# Sheet resistance under an ohmic contact from the end resistance

Two resistances of one contact, taken at its front and far edges, fix both the specific contact resistivity $\rho_c$ and the sheet resistance $R_{sk}$ of the semiconductor beneath the metal. The sheet resistance of the open gap, $R_{sh}$, is a separate quantity, and the derivation does not set the two equal.

## Premises and conventions

The contact occupies $0\le x\le d$ and has width $W$. The conducting sheet has the same width.

1. The metal is an equipotential.
2. The sheet is thin enough to be described by one potential at each $x$, uniform across the width. $V(x)$ denotes the sheet potential minus the metal potential.
3. The sheet under the metal has uniform sheet resistance $R_{sk}$, in ohms per square.
4. The interface is linear and uniform: the current density from sheet to metal is $V/\rho_c$, with $\rho_c$ in Ω cm².
5. The state is steady, and current passes between sheet and metal through the contact interface alone.
6. A current $I>0$ enters the sheet under the contact at the front edge $x=0$ and leaves through the metal. No sheet current crosses the far edge $x=d$.

The sheet current $i(x)$ is counted positive towards increasing $x$. The two measured quantities are

$$R_c=\frac{V(0)}{I},\qquad R_E=\frac{V(d)}{I}.$$

## Potential under the contact

Ohm's law for a strip of length $dx$, whose resistance is $R_{sk}\,dx/W$, gives

$$\frac{dV}{dx}=-\frac{R_{sk}}{W}\,i .$$

The same strip passes the current $W\,dx\,V/\rho_c$ to the metal, so charge conservation gives

$$\frac{di}{dx}=-\frac{W}{\rho_c}\,V .$$

Differentiating the first equation and inserting the second eliminates $i$:

$$\frac{d^2V}{dx^2}=\frac{V}{L_T^2},\qquad L_T=\sqrt{\frac{\rho_c}{R_{sk}}} .$$

$L_T$ is the transfer length. The general solution can be written as

$$V(x)=A\cosh\frac{d-x}{L_T}+B\sinh\frac{d-x}{L_T}.$$

Ohm's law turns it into a current:

$$i(x)=-\frac{W}{R_{sk}}\frac{dV}{dx}=\frac{W}{R_{sk}L_T}\left[A\sinh\frac{d-x}{L_T}+B\cosh\frac{d-x}{L_T}\right].$$

The condition $i(d)=0$ requires $B=0$. The condition $i(0)=I$ then gives

$$A=\frac{I R_{sk}L_T}{W\sinh(d/L_T)} .$$

Hence

$$V(x)=\frac{I R_{sk}L_T}{W}\,\frac{\cosh[(d-x)/L_T]}{\sinh(d/L_T)},\qquad i(x)=I\,\frac{\sinh[(d-x)/L_T]}{\sinh(d/L_T)} .$$

## Front and end resistance

Setting $x=0$ and $x=d$ in $V(x)$ yields

$$R_c=\frac{R_{sk}L_T}{W}\coth\frac{d}{L_T},\qquad R_E=\frac{R_{sk}L_T}{W}\,\frac{1}{\sinh(d/L_T)} .$$

Since $R_{sk}L_T=\rho_c/L_T$, the common prefactor can also be written $\rho_c/(WL_T)$.

## How the two resistances are read

**End resistance.** A second contact beyond $x=d$ serves as a voltage probe. It draws no current, and no current leaves the sheet beyond it.

- The gap between $x=d$ and the probe carries no current, so its sheet potential is constant and equals the value at $x=d$.
- Under the probe metal, the difference between sheet and metal potentials obeys an equation of the same form, now with zero sheet current at both edges. Zero current at the outer edge leaves a pure $\cosh$ term, and zero current at the inner edge makes its amplitude vanish.
- The probe metal therefore takes the sheet potential at $x=d$. The voltage between the probe and the current-carrying contact, divided by $I$, is $R_E$.

**Front resistance.** Two identical contacts face each other across a gap of length $\ell$ and uniform sheet resistance $R_{sh}$. Current passes between their inner edges. Reversing $I$ reverses $V$ in the linear equations, so both contacts contribute the same $R_c$:

$$R_T(\ell)=2R_c+\frac{R_{sh}\,\ell}{W}.$$

Readings $R_1$ and $R_2$ at gaps $\ell_1<\ell_2$ determine the slope and the intercept:

$$R_{sh}=W\,\frac{R_2-R_1}{\ell_2-\ell_1},\qquad R_c=\frac{R_1\ell_2-R_2\ell_1}{2(\ell_2-\ell_1)} .$$

## Inversion

Let $u=d/L_T$. Dividing $R_c$ by $R_E$ removes the prefactor:

$$\frac{R_c}{R_E}=\cosh u .$$

For $u>0$ the hyperbolic cosine increases strictly from 1 without bound. Every pair with $R_c>R_E>0$ therefore gives one positive solution,

$$\frac{d}{L_T}=\operatorname{arccosh}\frac{R_c}{R_E}.$$

The expression for $R_E$, with prefactor $\rho_c/(WL_T)$, then gives the contact resistivity, and the definition of $L_T$ gives the sheet resistance:

$$\boxed{\;\rho_c=W L_T R_E\sinh\frac{d}{L_T},\qquad R_{sk}=\frac{\rho_c}{L_T^2}\;}$$

Because $R_E\sinh u=\sqrt{R_E^2\cosh^2u-R_E^2}=\sqrt{R_c^2-R_E^2}$, the result can be expressed directly in the readings:

$$R_{sk}=\frac{W}{d}\sqrt{R_c^2-R_E^2}\;\operatorname{arccosh}\frac{R_c}{R_E},\qquad
\rho_c=\frac{W d\,\sqrt{R_c^2-R_E^2}}{\operatorname{arccosh}(R_c/R_E)} .$$

## Effect of reading errors

Take the logarithm of the explicit formula for $R_{sk}$ at fixed $W$ and $d$:

$$\ln R_{sk}=\text{const}+\tfrac12\ln(R_c^2-R_E^2)+\ln u .$$

From $\cosh u=R_c/R_E$ follow $\partial u/\partial\ln R_c=\coth u$ and $\partial u/\partial\ln R_E=-\coth u$. The square-root term contributes $R_c^2/(R_c^2-R_E^2)=\coth^2u$ to the first derivative and $-R_E^2/(R_c^2-R_E^2)=-1/\sinh^2u$ to the second. Thus, to first order,

$$\frac{\delta R_{sk}}{R_{sk}}=s_c\,\frac{\delta R_c}{R_c}-s_E\,\frac{\delta R_E}{R_E},$$

$$s_c=\coth^2u+\frac{\coth u}{u},\qquad s_E=\frac{1}{\sinh^2u}+\frac{\coth u}{u}.$$

The identity $\coth^2u-1/\sinh^2u=1$ gives $s_c-s_E=1$. This is the required scaling: raising both readings by the same factor raises $R_{sk}$ by that factor.

## Numerical illustration: Ti/Al on AlGaN/GaN

Consider a model of an alloyed Ti/Al contact to AlGaN/GaN, with length $d$ = 5 µm and width $W$ = 100 µm. All resistance readings below are assumed, so the results belong to this model contact.

| Reading | Value |
|---|---|
| Total resistance at a gap of 5 µm | 29.2 Ω |
| Total resistance at a gap of 20 µm | 89.2 Ω |
| End resistance $R_E$ | 0.95 Ω |

The two gap readings give $R_{sh}$ = 400 Ω per square and $R_c$ = 4.60 Ω. The inversion then proceeds as follows:

1. The ratio $R_c/R_E$ is 4.84, so $d/L_T$ = 2.26.
2. The transfer length is $L_T$ = 2.21 µm.
3. The contact resistivity is $\rho_c$ = 9.96 × 10⁻⁶ Ω cm².
4. The sheet resistance under the metal is $R_{sk}$ = 203 Ω per square, which is 0.509 times $R_{sh}$.

The error factors are $s_c$ = 1.50 and $s_E$ = 0.497. To first order, an end reading that is 1 % too high lowers the inferred $R_{sk}$ by 0.497 %.

The end reading also tests the assumption $R_{sk}=R_{sh}$. Under that assumption, the front resistance alone would fix $u'=d/L_T'$ through

$$\frac{\coth u'}{u'}=\frac{R_cW}{R_{sh}d}.$$

The left side is a product of two positive decreasing functions and falls from infinity to zero, so there is one root, $u'$ = 4.35. It implies a contact resistivity $R_{sh}d^2/u'^2$ = 5.29 × 10⁻⁶ Ω cm², smaller than the value found above. It also predicts an end resistance $R_c/\cosh u'$ = 0.119 Ω, below the reading of 0.95 Ω. The assumption $R_{sk}=R_{sh}$ therefore contradicts the readings of this model contact, whereas $R_{sk}$ = 203 Ω per square reproduces both $R_c$ and $R_E$.

Which sheet resistance under the metal does a given end resistance imply? The plot shows the inferred $R_{sk}$ against $R_E$, with $R_c$ = 4.60 Ω, $d$ = 5 µm and $W$ = 100 µm held fixed. The curve falls as $R_E$ rises: it meets $R_{sh}$ at $R_E$ = 0.119 Ω and has dropped to 203 Ω per square at the reading of 0.95 Ω.

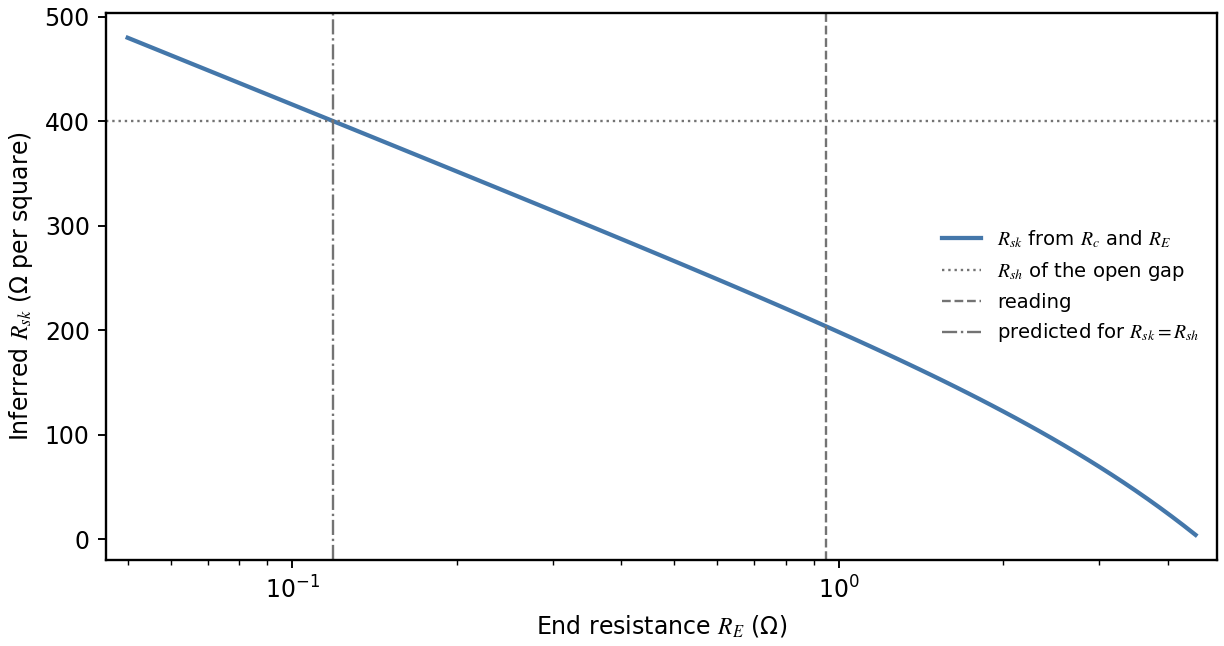

